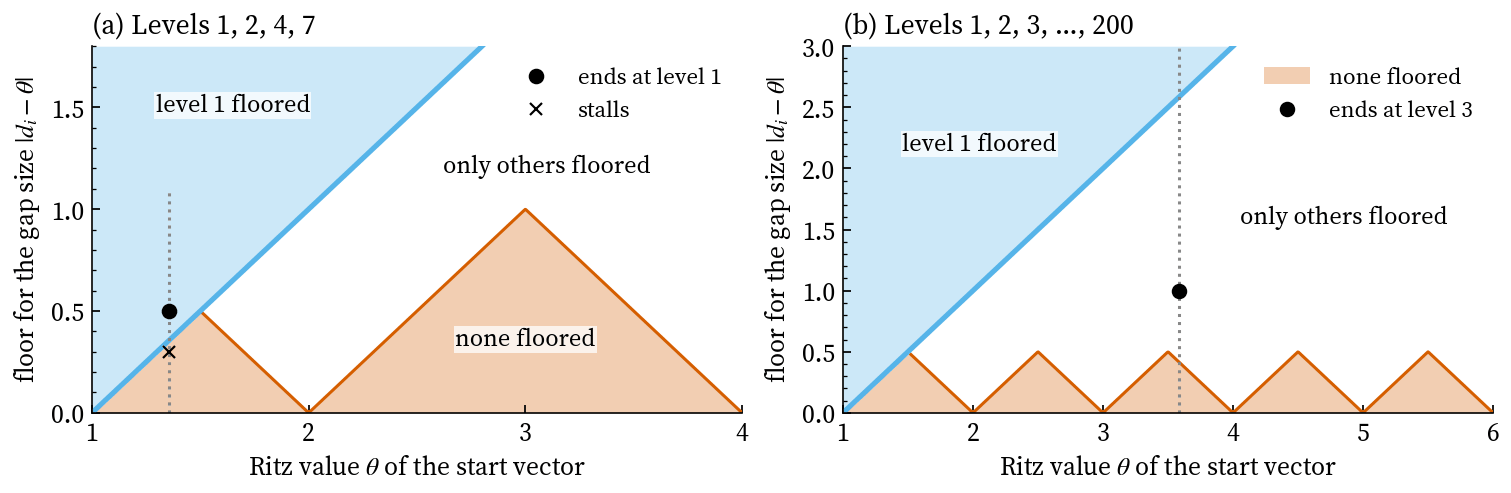

A Davidson search seeks the lowest level of a diagonal matrix with levels $d_i$. Its correction divides each component of the residual, $(d_i-\theta)u_i$, by the same gap $d_i-\theta$. This returns the start vector $u$, so nothing new is learned. A floor replaces smaller gap sizes, keeping their signs.

**1. Why does the cross in (a) stall?**

It lies in the orange region: no gap is replaced, and the correction is still $u$.

**2. By what factor does the dot's floor in (a) shrink component 1 of the correction?**

Divide the blue line's height at the dotted line by the dot's height: about 0.7. Only this component changes, so the correction minus $u$ points exactly along the wanted eigenvector.

**3. Why can the dot in (b) miss level 1?**

Its floor reaches one unit either side of $\theta$, catching only levels 3 and 4. As $\theta$ falls towards 3, levels 1 and 2 remain out of reach.

**4. At this start, how many gaps does a floor replace if it only just includes level 1?**

Follow the dotted line up to the blue one. A floor just above that crossing spans levels from 1 to about 6.2: six gaps. Level 1, at the window's edge, is then altered least of the six.